DIE GAPS ON EXPANDED TAPE: A TWO-DIE MODEL WITH ADHESIVE SHEAR LAG

1. Result

Rigid dies of length L sit on an elastic tape with initial gaps g. The tape in each gap carries the tensile strain ε. Each gap grows by

δ = ε [ g + 2λ tanh(L/(2λ)) ],  λ = √(Et ht ha / Ga).

Et and ht are the tape modulus and thickness. Ga and ha are the adhesive shear modulus and thickness. Two dies and one gap suffice to show this result: each die enters through the tape displacements at its two edges.

2. Premises and conventions

- One dimension, x along the row. Forces are per unit width.
- Static equilibrium, small tape strain. Strains refer to initial lengths.
- Tape: axial force N = S × strain, with S = Et ht. Et is the modulus that applies under the chosen lateral condition.
- Adhesive: shear only, with linear traction κ × relative displacement, where κ = Ga/ha. It carries no axial force and stays bonded.
- Dies: rigid, free to move along x, held by the adhesive alone, without contact between neighbours.
- Streets: cut through the silicon, so that the tape in a gap has no shear load.
- Before expansion, tape and adhesive are free of stress.

Numerical case: silicon dies with L = 1 mm, plasma-cut streets with g = 10 µm, gap strain ε = 1 %. The polyolefin tape is represented by a model strip with assumed values Et = 200 MPa, ht = 100 µm, ha = 10 µm and Ga = 1 MPa. The numbers for the gap growth therefore belong to this model strip.

3. Tape under one die

Let x = 0 be the die centre and u(x) the tape displacement minus the die displacement. The die is rigid, so u′ is the tape strain.

Balance of a tape slice: the change of axial force equals the adhesive's restoring traction,

S u″ = κ u,  hence u″ = u/λ² with λ² = S/κ = Et ht ha/Ga.

Call the edge values u(−L/2) = a and u(L/2) = b. The solution is

u(x) = { a sinh[(L/2 − x)/λ] + b sinh[(L/2 + x)/λ] } / sinh(L/λ).

Both edge values are free, and the differential equation has two independent solutions. Keeping a and b thus loses nothing: the interior has been eliminated without approximation.

4. The two-site die

Let Fa and Fb be the external forces on the tape at the left and right edges, positive along +x. Then Fa = −S u′(−L/2) and Fb = S u′(L/2). Differentiating u gives

Fa = k (a cosh(L/λ) − b)
Fb = k (b cosh(L/λ) − a),  k = S / [λ sinh(L/λ)].

This is a symmetric 2 × 2 stiffness matrix. Put y = L/(2λ). Its modes are:

- Stretch, (a, b) ∝ (−1, 1): stiffness (S/λ) coth y.
- Slide, (a, b) ∝ (1, 1): stiffness (S/λ) tanh y.

The half-angle forms follow from (cosh 2y + 1)/sinh 2y = coth y and (cosh 2y − 1)/sinh 2y = tanh y.

The force that the adhesive passes to the die is Fa + Fb = (S/λ) tanh y · (a + b). A free die in equilibrium needs this sum to vanish, so b = −a. The slide mode is not excited.

With tape tension N = Sε at both edges, (Fa, Fb) = (−N, N). The stretch mode gives

b = −a = s,  s = N / [(S/λ) coth y] = ελ tanh y.

The tape at each die edge moves outward from the die by s.

5. Two dies and one gap

Pull the outer tape ends with −N on the left and +N on the right. Cut the tape in the gap. The part left of the cut is in equilibrium, so the cut carries N. The gap tape has strain ε = N/S and lengthens by εg.

Let D1 and D2 be the die displacements, B1 the displacement of the tape at the right edge of die 1, and A2 that at the left edge of die 2. Then

D2 − D1 = (B1 − D1) + (A2 − B1) + (D2 − A2)
 = s + εg + s.

The dies are rigid, so D2 − D1 is the gap growth:

δ = ε [ g + 2λ tanh(L/(2λ)) ].

The gap tape supplies one term. Half of each neighbouring die supplies the other two.

6. Numbers for the two-die model

- Shear-lag length: λ = 447 µm.
- Ratio: y = L/(2λ) = 1.12, with tanh y = 0.807.
- Tape force: N = 200 N/m.
- Edge displacement: s = 3.61 µm.
- Stretch of the gap tape: εg = 0.100 µm.
- Gap growth: δ = 7.32 µm.
- Final gap: g + δ = 17.3 µm.

The tape under the dies supplies 98.6 % of the growth. The largest adhesive shear strain is s/ha = 0.361, at the die edges. The linear shear law is assumed to hold up to the largest shear strain that occurs in these notes.

7. Comparison with the general statement

Row of n dies. Every cut through a gap carries the same N, because the dies receive no force from outside. Every die is free, so every die shows the stretch mode alone. The two-die result therefore holds for each of the n − 1 gaps, and the distance between the first and last die grows by (n − 1)δ.

Continuum form. Under each die the boundary condition is u′(±L/2) = ε, so

u(x) = ελ sinh(x/λ) / cosh(L/(2λ)).

Its edge value is ελ tanh(L/(2λ)), equal to s from the two-site die. The two descriptions agree for all positive L, g and λ.

Unequal dies. If the neighbours have lengths L1 and L2, each contributes its own edge displacement:

δ12 = ε [ g + λ tanh(L1/(2λ)) + λ tanh(L2/(2λ)) ].

Limits.

- λ → ∞ at fixed L: δ → ε(g + L). The tape stretches under the die as it does in the gap.
- L → ∞ at fixed λ: δ → ε(g + 2λ). Each die edge contributes a length λ.

For y > 0, tanh y is below both y and 1. Both limiting forms are therefore upper bounds on δ.

The full gap growth δ is compared with its two limiting forms as the die length L varies, for the model strip with g = 10 µm and ε = 1 % held fixed. δ follows ε(g + L) for short dies and levels off towards ε(g + 2λ) for long ones. The two limiting forms cross at L = 2λ = 0.894 mm, where δ lies 23.6 % below both.

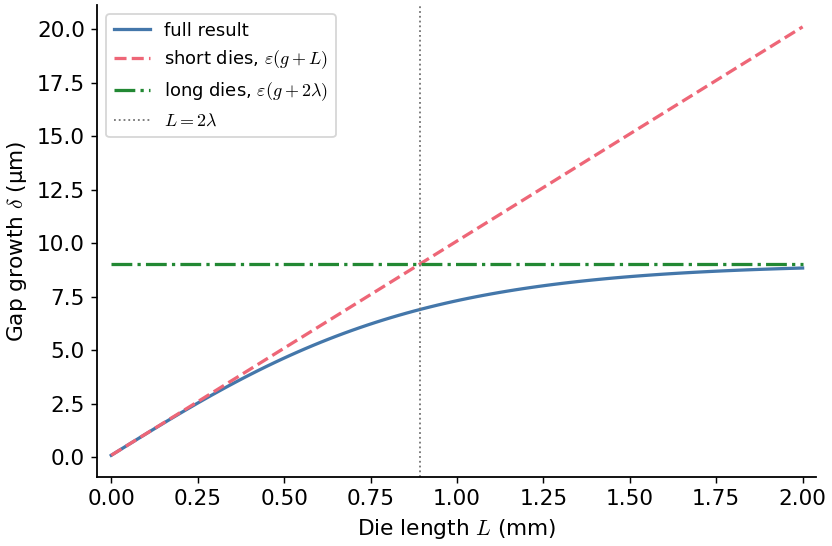

Same model strip, three die lengths:

L (mm) | L/(2λ) | δ (µm) | ε(g + L) (µm) | ε(g + 2λ) (µm)
0.2 | 0.224 | 2.07 | 2.10 | 9.04
1 | 1.12 | 7.32 | 10.1 | 9.04
5 | 5.59 | 9.04 | 50.1 | 9.04

8. Gap strain and mean strain

ε is the strain in the gap, not the mean strain of the expanded tape. In a periodic row, one period of initial length L + g lengthens by δ. The mean strain is

ε̄ = δ/(L + g) = ε [ g + 2λ tanh(L/(2λ)) ] / (L + g).

Here ε̄ = 0.724 %, against ε = 1 %.

Two ways of posing the load follow:

- N or ε prescribed: δ depends on λ through the result of section 5.
- ε̄ prescribed: δ = ε̄(L + g). The adhesive drops out of the gap growth and sets the gap strain ε instead.

The second statement is kinematic: rigid dies do not lengthen, so the gap takes up the full growth of the period.

9. Why the shape between the sites matters

Two edge values give the stated result because the shape between them solves u″ = u/λ². Replace it by a straight line, u = 2xσ/L, with edge displacement σ, and minimise the energy.

Write σ = ελv. The potential energy in units of Sε²λ is

Π(v) = v² (1/y + y/3) − 2v.

The term 1/y comes from tape stretch, y/3 from adhesive shear, and −2v from the work of the two edge forces. Setting dΠ/dv = 0 gives

v = 3y/(3 + y²),  Πmin = −v.

The sinh shape gives v = tanh y and Πmin = −tanh y. It minimises the energy over all shapes. The straight line is one of the admitted shapes and cannot reach a lower energy, so 3y/(3 + y²) < tanh y for y > 0.

Numbers: the line gives v = 0.789, the sinh shape 0.807. The line underestimates the edge displacement by 2.19 %. The two-site model thus needs the stiffness matrix of section 4, not that of a straight-line element.

10. Axial stretch of the silicon

The rigid-die premise can be tested for axial stretch. Take x along a cubic axis of silicon, with stress-free sides. Setting the two transverse stresses to zero gives

E = C11 − 2C12²/(C11 + C12).

With C11 = 165.64 GPa and C12 = 63.94 GPa (compiled values, Oses 2018), E = 130 GPa. Assume a die thickness hd = 50 µm, an axial force spread evenly over the thickness, and no bending.

At each section under the die, tape and die together carry N. The die's share is N − S u′(x). Using u from the rigid-die solution, the first-order elongation of the die is

ΔL = (1/(E hd)) ∫ [N − S u′(x)] dx, from −L/2 to L/2
 = Sε [ L − 2λ tanh(L/(2λ)) ] / (E hd).

This gives ΔL = 8.56 nm, below one hundredth of the gap growth. Within this axial estimate, the rigid-die premise is consistent with the model numbers.

11. Problems with solutions

Problem A. The same dies and model strip are to reach a final gap of 20 µm. Find the gap strain, the mean strain and the largest adhesive shear strain.

Solution. The required growth is δ = 10 µm. Solving the result for ε gives

ε = δ / [ g + 2λ tanh(L/(2λ)) ] = 1.37 %.

The mean strain is δ/(L + g) = 0.990 %. The largest shear strain is ελ tanh(L/(2λ))/ha = 0.493.

Problem B. A die of length 1 mm has a neighbour of length 0.2 mm. The gap is g = 10 µm and the gap strain is 1 %. Find the gap growth.

Solution. Section 7 gives δ12 = 4.69 µm. This is the arithmetic mean of the growths for two equal long dies and two equal short dies, because each die adds its own edge term and the gap term is common.